Cubic Rashba splitting of heavy-hole subbands: response to field, thickness and density

STATEMENT

A p-channel inversion layer in a thin film of thickness L carries a uniform electric field F along its normal z, which is a cubic axis of the crystal. To lowest order in the in-plane wave vector k and in F, the two states m = +3/2 and m = −3/2 of the topmost heavy-hole subband are coupled by

H = iβF(k₊³σ₋ − k₋³σ₊),  k± = kx ± i ky,  σ± = (σx ± iσy)/2.

With ħ²k²/2m* as the spin-independent part, the subband energies are E = ħ²k²/2m* ± βFk³, and the splitting is 2βFk³ for F > 0. For hard walls

β = 6·2⁵ e L⁴ γ₃(γ₂ + γ₃) Σ / [π⁶(γ₁ − 2γ₂)],
Σ = sum over m = 2, 4, 6, … of m² / {(m² − 1)³ [(γ₁ + 2γ₂)m² − (γ₁ − 2γ₂)]}.

In this sum m is a subband number. With θ the angle of k from the x axis, the coupling reads βFk³(σy cos 3θ − σx sin 3θ). The pseudospin axis therefore turns three times while k turns once.

CONVENTIONS AND PREMISES

Energies are hole energies: H is minus the valence-electron Hamiltonian, written in the electron states |m⟩ with J = 3/2. The elementary charge e is positive, so the field enters as −eFz. The Luttinger parameters γ₁, γ₂, γ₃ are constant in the film, and all envelopes vanish at both walls. The axial approximation is used, the split-off band is left out, and the potential of the holes themselves is not included. The crystal has inversion symmetry, so F is the source of the splitting.

The numbers below belong to a model channel with assumed parameters γ₁ = 4.3, γ₂ = 0.35 and γ₃ = 1.4. The chosen conditions are L = 6 nm, F = 2 × 10⁶ V/m and a hole density p = 5 × 10¹⁰ cm⁻². The wave vector is k = √(2πp), which is 0.0560 nm⁻¹.

The second light-hole level of this model lies 0.171 eV from the first heavy-hole level. The compiled spin-orbit splitting of silicon is 0.044 eV (Ioffe Institute, room temperature), which is smaller. Silicon at this thickness thus does not meet the four-band premise, and the results are those of the model.

QUESTION

How does the splitting at k = √(2πp) respond when
(a) F is doubled,
(b) F is reversed,
(c) L is multiplied by 1.2,
(d) p is doubled,
(e) p is doubled and L is multiplied by 0.8,
(f) the far wall is removed, so that the field alone holds the holes at one interface, and F is then doubled?
Quantities not named stay fixed.

ANSWER BY REASONING

(a) The splitting rises. The field mixes envelopes of opposite parity, and the mixing amplitude is linear in F. The factor is 2.

(b) The energies stay the same. H changes sign, so at each k the two pseudospin states exchange their energies.

(c) The splitting rises. A thicker film has closer subbands, which the field mixes more easily. Two energy denominators, each proportional to 1/L², give L⁴. The matrix element of z grows as L and that of d/dz falls as 1/L, so these two cancel.

(d) The splitting rises. The density enters through k³, and k grows as √p, which gives 2^(3/2).

(e) The two changes compete. The density contributes 2^(3/2) and the thickness contributes the fourth power of 0.8. The density wins, because balance would require a thickness factor of 2^(−3/8) = 0.771, which is smaller than 0.8.

(f) The splitting falls. Without the far wall the field also sets the width of the layer. A stronger field narrows it and moves the subbands apart, and this outweighs the direct effect of the field. The factor is 2^(−1/3).

ANSWER BY CALCULATION

For the starting conditions β/e = 1.60 nm⁴, with the first forty terms of Σ. The splitting is 2βFk³ = 1.13 µeV.

The comparison values come from diagonalising the four-band Hamiltonian with eight sine envelopes for each m. This retains higher powers of k and F within that basis. It gives a starting splitting of 1.14 µeV. The factors relative to the respective starting value are:

(a) law 2; diagonalisation 1.99
(b) law 1; diagonalisation 1.00
(c) law 2.07; diagonalisation 2.08
(d) law 2.83; diagonalisation 2.85
(e) law 1.16; diagonalisation 1.16

Each pair agrees within ten percent.

For (f) the walls are placed 32 nm apart, twenty envelopes are used for each m, and k is set to 0.02 times π divided by that distance. Doubling F then multiplies the splitting by 0.794, against 2^(−1/3) = 0.794 from the scaling law.

The splitting is plotted against F for walls 32 nm apart, with k held at 0.02 times π divided by that distance. In weak fields the diagonalisation follows the law 2βFk³, evaluated with L equal to the wall distance. In stronger fields it passes through a maximum and then falls, while the law continues to rise.

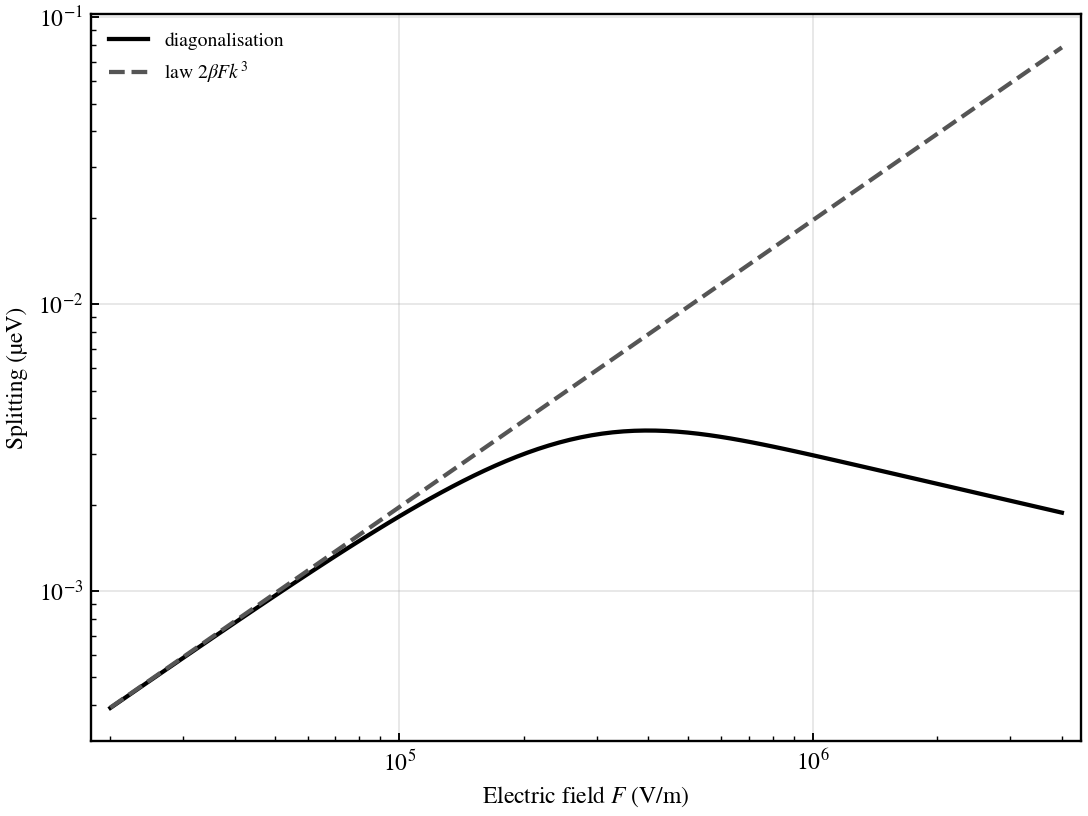

PROOF 1: THE COUPLINGS

Let K = ħ²/2m₀, with m₀ the free-electron mass, and let {A,B} = (AB + BA)/2. The kinetic part of the Luttinger Hamiltonian is

T = K[(γ₁ + 5γ₂/2)k² − 2γ₂(kx²Jx² + ky²Jy² + kz²Jz²) − 4γ₃(kxky{Jx,Jy} + kykz{Jy,Jz} + kzkx{Jz,Jx})],

where k² in this line includes kz². At zero in-plane k, the factors multiplying Kkz² are g = γ₁ − 2γ₂ for heavy holes and g′ = γ₁ + 2γ₂ for light holes. The elements that connect heavy and light states are

⟨3/2|T|1/2⟩ = −2Kγ₃k₋kz√3,
⟨−1/2|T|−3/2⟩ = +2Kγ₃k₋kz√3,
⟨3/2|T|−1/2⟩ = ⟨1/2|T|−3/2⟩ = −K√3[(γ₂ + γ₃)k₋² + (γ₂ − γ₃)k₊²]/2.

The axial approximation drops the term with k₊². There is no direct element between +3/2 and −3/2. A path between them needs one step linear in k and one step quadratic in k, so the coupling starts at k₋³.

PROOF 2: SECOND ORDER IN THE HEAVY-LIGHT COUPLING

Let h be the heavy envelope with energy E_h, and let l_n be the light envelopes with energies E_n, all real and all including the field. Two paths contribute, one through m = 1/2 and one through m = −1/2. Put kz = −i d/dz. The opposite signs of the two linear elements are compensated by the antisymmetry ⟨l_n|d/dz|h⟩ = −⟨h|d/dz|l_n⟩, so the paths add:

⟨3/2|H|−3/2⟩ = 6iK²γ₃(γ₂ + γ₃)Sk₋³,
S = sum over n of ⟨h|d/dz|l_n⟩⟨l_n|h⟩/(E_n − E_h).

At F = 0 the envelopes have definite parity. One factor in each term then vanishes, so S = 0.

PROOF 3: FIRST ORDER IN THE FIELD

At F = 0 heavy and light holes share the envelopes φ_m = √(2/L) sin(mπz/L). With ε = Kπ²/L² their energies are gεm² and g′εm². Measure z in the potential from the film centre, which removes the diagonal field terms. For even m,

D_m = ⟨φ₁|d/dz|φ_m⟩ = −4m/[L(m² − 1)],
V_m = ⟨φ_m|−eFz|φ₁⟩ = 8meFL/[π²(m² − 1)²].

The field changes h on the left of S, h on the right of S, and the light-hole states between them. Define

a = ε(g′m² − g),  b = εg(m² − 1),  c = ε(g′ − g).

The three changes add up to

S = sum over even m of D_mV_m[−1/(ab) + 1/(bc) − 1/(ac)].

Since a − b − c = c(m² − 1), the bracket equals 1/(εga). The gap c between the first heavy and first light levels cancels. Two denominators remain: εg, which is one third of the gap between the first two heavy levels, and a, the gap from the first heavy level to light level m. Hence

S = −2⁵eFΣ/(π²ε²g).

Inserting this with K²/ε² = L⁴/π⁴ gives ⟨3/2|H|−3/2⟩ = −iβFk₋³ with the stated β. The conjugate element supplies the term with k₊³, and the eigenvalues are ±βFk³.

PROOF 4: REMOVAL OF THE FAR WALL

Let the remaining wall be at z = 0 and the potential be eFz for z > 0, with F now the magnitude of the field. Set z = ℓt with ℓ = (K/eF)^(1/3). The heavy and light Hamiltonians become K/ℓ² times operators that contain t, g and g′ but no F. In S the derivative contributes 1/ℓ and the denominator contributes ℓ²/K, so S is ℓ/K times a pure number. The coefficient of k³, proportional to K²S, therefore varies as Kℓ, that is, as F^(−1/3).

READING βF FROM TWO FERMI RADII

At zero temperature, let both branches of this one subband be filled to the same energy, with radii k₁ > k₂. Then

ħ²k₁²/2m* − βFk₁³ = ħ²k₂²/2m* + βFk₂³,

which gives

βF = (ħ²/2m*)(k₁² − k₂²)/(k₁³ + k₂³).

The density is p = (k₁² + k₂²)/4π. To first order in β, the relative population difference is

(k₁² − k₂²)/(k₁² + k₂²) = 2m*βFk/ħ²,  k = √(2πp).

At fixed F, L and m*, doubling p thus multiplies the relative population difference by √2, while the energy splitting grows by 2^(3/2).